# Indium retention at moving steps: an office hour in six problems

**Lecturer:** A vicinal surface has flat terraces separated by steps of height $h$. The miscut $m$ is the angle between the terraces and the mean surface, with $0<m<\pi/2$. The growth rate $R$ is the thickness of finished film per unit time, measured along the terrace normal. We let all growth proceed by the advance of equally spaced steps, with no islands on the terraces.

## Problem 1. How fast does a step move?

Find the step velocity $v$ along the terrace in terms of $R$ and $m$.

**Solution.**

**Lecturer:** The mean surface drops by $h$ over each terrace width $w$, so

$$\tan m=\frac{h}{w},\qquad w=\frac{h}{\tan m}.$$

One step passes a fixed point every $w/v$, and each passage adds the thickness $h$. Hence

$$R=\frac{h}{w/v}=v\tan m,\qquad v=\frac{R}{\tan m}.$$

**Student:** A larger miscut gives more steps. Why should each of them slow down?

**Lecturer:** Because $R$ is held fixed. The number of steps per unit length is $1/w=\tan m/h$. The same added volume is shared among more steps, so each one advances less.

**Student:** And if I measure thickness along the normal of the mean surface?

**Lecturer:** Then your rate is $R_n=R\cos m$, and the same velocity reads $v=R_n/\sin m$. We keep $R$.

## Problem 2. How long is an indium atom exposed?

An In atom sits at the step edge. It can escape until the edge has advanced by one lattice spacing $b$, measured along the direction of step motion. After that it stays in the film. Find the mean exposure time $\tau$, and compare it with the time between two successive steps.

**Solution.**

**Lecturer:** The edge covers the distance $b$ in the mean time

$$\tau=\frac{b}{v}=\frac{b\tan m}{R}.$$

This grows with miscut, because the step is slower.

**Student:** I object to the choice of clock. On a strongly miscut surface the next step is closer, so the atom should be buried sooner. Doesn't that reverse the trend?

**Lecturer:** Work out the time until the next step arrives:

$$\frac{w}{v}=\frac{h}{\tan m}\,\frac{\tan m}{R}=\frac{h}{R}.$$

The next step is closer by the factor $\tan m$ and slower by the same factor. The miscut cancels.

**Student:** So if the atom could escape from the open terrace until the next layer covered it, that exposure would not depend on miscut?

**Lecturer:** Correct, at fixed $h$ and $R$. The miscut dependence here comes from the premise that escape happens at the edge and ends when the edge has moved on by $b$. The edge exposure is the fraction

$$\frac{\tau}{w/v}=\frac{b}{w}$$

of the interval between steps, and that fraction rises as the terraces narrow.

## Problem 3. What fraction is retained?

While exposed, the In atom escapes with probability $q\,dt$ in each short interval $dt$. The advance that secures it occurs with probability $k\,dt$, independently of the escape and of how long the atom has already waited. Find the retained fraction $f$.

**Solution.**

**Lecturer:** First fix $k$. The waiting time for the securing advance has the density $k e^{-kt}$, with mean

$$\int_0^\infty t\,k e^{-kt}\,dt=\frac1k.$$

This mean must equal $\tau$ from Problem 2, so

$$k=\frac1\tau=\frac{v}{b}=\frac{R}{b\tan m}.$$

An atom is retained if it has not escaped when the advance comes. The probability of no escape up to time $t$ is $e^{-qt}$. Averaging over the time of the advance gives

$$f=\int_0^\infty k e^{-kt}e^{-qt}\,dt=\frac{k}{k+q}.$$

With $k$ inserted,

$$\boxed{f=\frac{1}{1+s},\qquad s=q\tau=\frac{q\,b\tan m}{R}.}$$

**Student:** Let me test it from the side of the losses. The lost fraction should be the escape rate times the time an atom is exposed. That gives $q\tau=s$, which can exceed 1. Something is wrong.

**Lecturer:** The time you need is the one actually spent exposed, and an escape cuts it short. Exposure ends at the total rate $k+q$, so its mean length is $1/(k+q)$. The lost fraction is then

$$\frac{q}{k+q}=\frac{s}{1+s}=1-f,$$

which stays below 1.

**Student:** Then $s$ is what, if it isn't the lost fraction?

**Lecturer:** It is the ratio $q/k$ of the two rates, and also the ratio of lost to retained atoms. At $s=1$ half of the atoms are retained. This happens at the miscut given by

$$\tan m_{1/2}=\frac{R}{q\,b}.$$

## Problem 4. Does the result depend on the randomness of the step?

(a) Find $f$ if the step advances regularly, so that each atom is exposed for the same time $\tau$.

(b) Find $f$ if the securing advance needs $n$ independent random stages in succession, each with mean duration $\tau/n$.

(c) Show that $f$ falls with miscut for any distribution of exposure times whose shape does not change with miscut.

**Solution.**

**Student:** I wanted to raise this. You said the step advances by $b$ in the time $b/v$. If it does so like a clock, I get an exponential instead of your fraction.

**Lecturer:** You do, and that is part (a). With a fixed exposure time,

$$f_{\text{reg}}=e^{-q\tau}=e^{-s}.$$

The two formulas share the mean exposure and differ in its distribution. The fraction $1/(1+s)$ belongs to the memoryless advance of Problem 3.

For part (b), apply Problem 3 to each stage. A stage ends at rate $n/\tau$, so the atom survives it with probability

$$\frac{n/\tau}{n/\tau+q}=\frac{1}{1+s/n}.$$

The stages are independent, and therefore

$$f_n=\left(1+\frac sn\right)^{-n}.$$

For $n=1$ this is $1/(1+s)$. For $n\to\infty$ it tends to $e^{-s}$. The number of stages connects your formula with mine.

**Student:** If the formula depends on such details, why should I trust the trend?

**Lecturer:** Part (c) answers that. Write the exposure time as $\tau U$, where $U\ge0$ is a random number with mean 1 and a distribution independent of $m$. Then

$$f(s)=\left\langle e^{-sU}\right\rangle,\qquad \frac{df}{ds}=-\left\langle U e^{-sU}\right\rangle<0.$$

The sign is strict because a mean of 1 requires $U>0$ with nonzero probability. At fixed $q$, $b$ and $R$, $s$ increases with $\tan m$. So $f$ decreases with miscut for every such distribution.

**Student:** Can you also say which clock loses more indium?

**Lecturer:** Yes. The convex function $e^{-sU}$ lies on or above its tangent at $U=1$:

$$e^{-sU}\ge e^{-s}\left[1-s(U-1)\right].$$

Average both sides and use $\langle U\rangle=1$. The result is $f\ge e^{-s}$. At a given mean exposure, the regular step retains the least.

## Problem 5. From retained fraction to composition

Of the metal atoms that attach at the edge, a fraction $y$ is In and $1-y$ is Ga, with $0<y<1$. Ga does not escape. A site vacated by In is refilled at once from the same mixture, and an atom that returns counts as a new attachment. The securing advance is memoryless, as in Problem 3. Find the In fraction $x$ of the metal sites in the film, and show that a larger miscut lowers it.

**Solution.**

**Student:** Isn't it just $x=yf$?

**Lecturer:** That would leave the vacated sites empty. Follow one site until it is secured. It ends up with In in two ways. Either the first atom is In and is retained, with probability $yf$, or the first atom is In and escapes, with probability $y(1-f)$, and the refilled site later ends up with In.

After a refill the situation is the same as at the start, because the advance has no memory. The last probability is therefore again $x$:

$$x=yf+y(1-f)\,x.$$

Solving for $x$,

$$x=\frac{yf}{1-y+yf},\qquad\text{or}\qquad \frac{x}{1-x}=f\,\frac{y}{1-y}.$$

The ratio of In to Ga is reduced by the factor $f$. With $f=1/(1+s)$ this becomes

$$\boxed{x=\frac{y}{1+(1-y)\,s}=\frac{y}{1+(1-y)\,q\,b\tan m/R}.}$$

**Student:** I'd like a second route, without the argument about starting afresh.

**Lecturer:** Let $p(t)$ be the probability that an exposed site holds In at time $t$ after its first filling. In leaves at rate $q$, and a fraction $y$ of the refills is In again. Thus

$$\frac{dp}{dt}=-qp+yqp=-(1-y)q\,p,\qquad p(t)=y\,e^{-(1-y)qt}.$$

Averaging over the time of the advance gives

$$x=\int_0^\infty k e^{-kt}\,y\,e^{-(1-y)qt}\,dt=\frac{y}{1+(1-y)q/k},$$

which is the same result, since $q/k=s$. For the regular step, set $t=\tau$ instead:

$$x_{\text{reg}}=y\,e^{-(1-y)s}.$$

**Student:** And the miscut trend? More steps should also catch more indium.

**Lecturer:** The capture of indium enters through $y$, and we hold $y$ fixed along with $q$, $b$ and $R$. Then

$$\frac{dx}{dm}=-\frac{y(1-y)}{\left[1+(1-y)s\right]^2}\;\frac{q\,b}{R\cos^2 m}<0.$$

A larger miscut lowers $x$. If $y$ itself changed with miscut, its change would have to be added to this derivative.

## Problem 6. InGaN on GaN with a miscut of 2°

A model InGaN layer grows on GaN at $R=$ 0.05 nm/s. The model parameters are assumed: lattice spacing along the step motion $b=$ 0.3 nm, escape rate $q=$ 2 s⁻¹, and In fraction of the attaching metal atoms $y=$ 0.2. All of them are kept the same at both miscuts.

(a) Find the step velocity, the mean exposure, the retained fraction and the composition at 2°, and compare them with a miscut of 0.5°.

(b) Repeat the 2° case for a regularly advancing step.

(c) Find the growth rate at which the 2° surface has the composition found at 0.5°.

(d) Find the miscut at which half of the attached In is retained at the original growth rate.

**Solution.**

**Lecturer:** For (a), go through the chain in order: $v=R/\tan m$, $\tau=b/v$, $s=q\tau$, $f=1/(1+s)$, and then $x$ from Problem 5.

| Quantity | 0.5° miscut | 2° miscut |
|---|---|---|
| Step velocity $v$ (nm/s) | 5.73 | 1.43 |
| Mean exposure $\tau$ (s) | 0.0524 | 0.210 |
| Rate ratio $s$ | 0.105 | 0.419 |
| Retained fraction $f$ | 0.905 | 0.705 |
| In fraction $x$ | 0.185 | 0.150 |

The steeper surface has slower steps, a longer exposure and a lower In fraction.

**Student:** The retained fraction at 2° is 0.705, and $yf$ is 0.141. Your $x$ is larger than that.

**Lecturer:** It has to be. Since $1-y+yf<1$ for $f<1$, the formula of Problem 5 gives $x>yf$. The vacated sites are refilled, and part of the refill is In.

**Student:** For (b) I use the exponentials. The retained fraction is $e^{-s}=$ 0.658, and the composition is $x_{\text{reg}}=$ 0.143. Both are below your values.

**Lecturer:** That is the order derived in Problem 4. The same inequality with $(1-y)s$ in place of $s$ covers the composition. The two values of $x$ at 2° differ by 0.00675, while the change of miscut shifts the memoryless value by 0.0348.

Both compositions start at $y$ and fall as the miscut grows, with the regular step increasingly below the memoryless one. The curves show $x$ and $x_{\text{reg}}$ against $m$ at fixed $R=$ 0.05 nm/s, $b=$ 0.3 nm, $q=$ 2 s⁻¹ and $y=$ 0.2; the vertical lines mark the miscuts 0.5° and 2°.

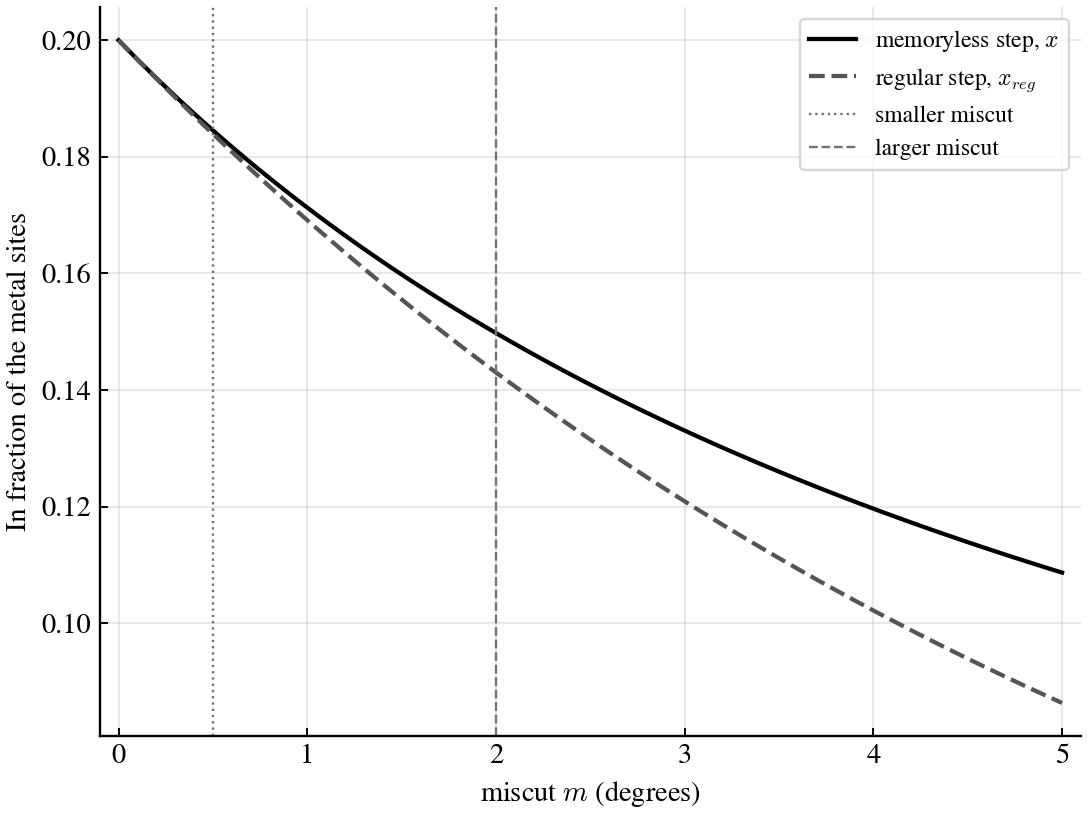

**Student:** For (c), do I have to solve the composition formula for $R$?

**Lecturer:** No. With $q$, $b$ and $y$ fixed, miscut and growth rate enter through the ratio $\tan m/R$. Equal composition requires an equal ratio. Let $m_1$ and $m_2$ denote the smaller and the larger miscut:

$$R'=R\,\frac{\tan m_2}{\tan m_1}.$$

This gives $R'=$ 0.200 nm/s. At this rate the steps on the 2° surface move at $R'/\tan m_2=R/\tan m_1$, which is the velocity of the steps on the 0.5° surface at the original rate.

**Student:** So what fixes the composition is the step velocity, and miscut is one way to set it?

**Lecturer:** Within these premises, yes: $s=qb/v$, and $x$ depends on $s$ and $y$. Part (d) uses the same ratio. Setting $s=1$ gives $\tan m_{1/2}=R/(qb)$, so $m_{1/2}=$ 4.76°.

**Student:** Then the film there contains half as much indium as the attaching mixture?

**Lecturer:** Half of the attached In atoms are retained, so the ratio of In to Ga is halved. The In fraction itself is

$$x=\frac{y}{1+(1-y)}=\frac{y}{2-y},$$

which is 0.111 here. It exceeds $y/2$ because $2-y<2$.